**Anharmonic pair potential from three cumulants of a bond length: correlated Einstein model**

**Premises and conventions**

A nearest-neighbour pair of atoms in a copper wiring line is modelled as one oscillator. Its coordinate is x = r − r₀, where r is the pair distance and r₀ the minimum of the effective pair potential

V(x) = kx²/2 + k₃x³.

The pair has reduced mass μ and angular frequency ω = √(k/μ), and its Einstein temperature is Θ = ħω/k_B. Thermal averages are taken to first order in k₃, about the harmonic ensemble at temperature T. The cumulants are

C₁ = ⟨x⟩, C₂ = ⟨x²⟩ − ⟨x⟩², C₃ = ⟨(x − ⟨x⟩)³⟩.

Abbreviations: w = Θ/T, z = exp(−w), c = cosh w, s = sinh w.

**Statement**

(1) C₂ = (ħω/2k) coth(w/2)

(2) C₁ = −3k₃C₂/k

(3) C₃ = −[k₃(ħω)²/(2k³)] (c + 5)/(c − 1)

(4) Q ≡ C₁C₂/C₃ = 3(c + 1)/[2(c + 5)] = 3(1 + z)²/[2(1 + 10z + z²)], for k₃ ≠ 0

Q falls from 3/2 at T → 0 to 1/2 in the classical limit w → 0, where C₃ → −6k₃(k_BT)²/k³.

For 1/2 < Q < 3/2 the three cumulants at one known temperature fix Θ, k and k₃ without the mass:

(5) cosh(Θ/T) = (10Q − 3)/(3 − 2Q)

(6) k = k_BΘ coth(Θ/2T)/(2C₂)

(7) k₃ = −kC₁/(3C₂)

The reduced mass then follows as μ = k/ω².

**Problem**

The following values are made for the exercise and rounded as the output of a simulation of the pair would be. The temperature is T = 100 K, taken as free of error. The standard uncertainties are taken as independent.

| Cumulant | Value | Standard uncertainty |
|---|---|---|
| C₁ (Å) | 0.00495 | 0.00005 |
| C₂ (Å²) | 0.00392 | 0.00002 |
| C₃ (Å³) | 2.13 × 10⁻⁵ | 0.06 × 10⁻⁵ |

Find Θ, k and k₃ with their uncertainties, and test the result against the mass of a copper atom, 63.546 amu.

**Solution**

The data give Q = 0.911, which lies between 1/2 and 3/2. Equation (5) gives cosh w = 5.19, so w = 2.33. Equations (6) and (7) then supply the force constants. With the uncertainties derived below, the results are:

- Θ = 233.0 ± 9.4 K
- k = 3.11 ± 0.07 eV/Å²
- k₃ = -1.31 ± 0.04 eV/Å³

The negative k₃ makes the potential softer on the side of larger distance, and this is why C₁ and C₃ are positive.

The mass has not been used so far. The inferred reduced mass is μ = 32.3 ± 1.9 amu. Two equal atoms have half the atomic mass, 31.8 amu. The two agree within one standard uncertainty, so the data pass this test of the model.

**Proof of the cumulants**

Let β = 1/(k_BT), and let H₀ be the harmonic Hamiltonian. Put x(τ) = exp(τH₀) x exp(−τH₀), and let ⟨…⟩₀ denote the harmonic average. Since ⟨x³⟩₀ = 0, first-order perturbation theory gives for an observable A

⟨A⟩ = ⟨A⟩₀ − k₃ ∫₀^β ⟨x³(τ) A⟩₀ dτ.

For A = x² the integrand is odd in x and vanishes. As ⟨x⟩² is of second order, C₂ keeps its harmonic value (1).

The harmonic correlation function G(τ) = ⟨x(τ)x⟩₀ follows from the ladder operators and the Bose occupation 1/(exp w − 1). With u = ħωτ,

G = (ħω/2k) cosh(u − w/2)/sinh(w/2).

At τ = 0 this is C₂. Its integral is

∫₀^β G dτ = (1/2k) ∫₀^w cosh(u − w/2) du / sinh(w/2) = 1/k.

*First cumulant.* Wick's theorem for the harmonic ensemble gives ⟨x³(τ)x⟩₀ = 3C₂G. Hence C₁ = −3k₃C₂/k, which is (2).

*Third cumulant.* To first order, C₃ = ⟨x³⟩ − 3C₁C₂. Wick's theorem gives ⟨x³(τ)x³⟩₀ = 9C₂²G + 6G³. The first term contributes −9k₃C₂²/k to ⟨x³⟩, which equals 3C₁C₂ and cancels. What remains is

C₃ = −6k₃ ∫₀^β G³ dτ.

With S = sinh(w/2) and the antiderivative sinh + sinh³/3 of cosh³,

∫₀^w cosh³(u − w/2) du / S³ = (2/3)(1 + 3/S²) = (2/3)(c + 5)/(c − 1),

where the last step uses S² = (c − 1)/2. The prefactor is −6k₃(ħω/2k)³/(ħω) = −(3/4)k₃(ħω)²/k³, and the product is (3).

*Ratio.* From (2), C₁C₂ = −3k₃C₂²/k. From (1), C₂² = (ħω/2k)²(c + 1)/(c − 1). Division by (3) gives (4). The form in z follows from 2c = z + 1/z. Solving (4) for c gives (5). The solution is unique because dQ/dc = 6/(c + 5)² is positive and w ≥ 0.

**Proof of the error propagation**

Let δ₁, δ₂, δ₃ be small relative changes of C₁, C₂, C₃. To first order, Q changes by the relative amount δ_Q = δ₁ + δ₂ − δ₃. Differentiating ln Q from (4) with respect to w gives 4s/[(c + 1)(c + 5)], so

δΘ/Θ = A δ_Q, A = (c + 1)(c + 5)/(4ws).

The logarithmic derivative of w coth(w/2) with respect to ln w is 1 − w/s. Set B = A(1 − w/s) and D = A(1 + w/s). Equations (6), (7) and μ = k/ω² then give

- δk/k = Bδ₁ − (1 − B)δ₂ − Bδ₃
- δk₃/k₃ = (1 + B)δ₁ − (2 − B)δ₂ − Bδ₃
- δμ/μ = −Dδ₁ − (1 + D)δ₂ + Dδ₃

For independent errors the squares of the terms add. Here A = 1.33, B = 0.720 and D = 1.94. The relative standard uncertainties of the three cumulants are 1.0, 0.51 and 2.8 percent. They give 4.0 percent for Θ, 2.2 percent for k, 2.8 percent for k₃ and 6.0 percent for μ. More than half of the variance of Θ comes from C₃.

**Choice of temperature**

For a fixed relative uncertainty of Q, the factor A decides how well Θ is found. It grows as 3/w² for w → 0, because Q then approaches 1/2 whatever the value of Θ. It grows as exp(w)/(8w) for large w, where Q approaches 3/2. Numerical minimisation over 1/2 ≤ w ≤ 8 puts the least value, A = 1.31, at w = 2.54, that is at T = 0.394Θ. The data of the exercise lie close to this optimum: their A exceeds the minimum by less than one part in twenty.

The factor A rises on both sides of a single minimum, and the data point lies slightly on the warm side of it. The plot shows A against T/Θ = 1/w, the only variable on which it depends, together with its two limiting forms. Near the minimum both forms lie well below the full A, so neither can replace it there.

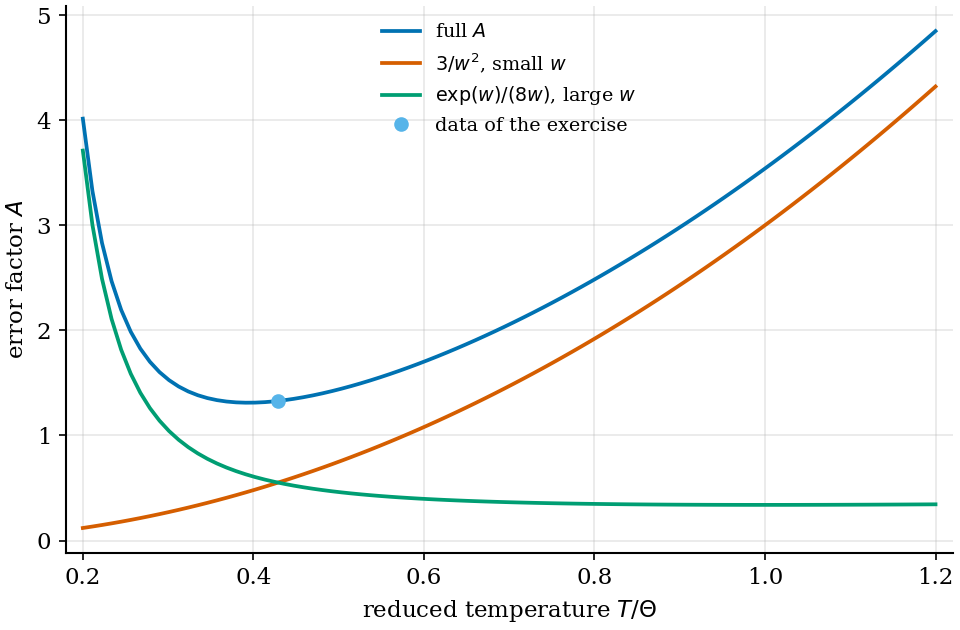

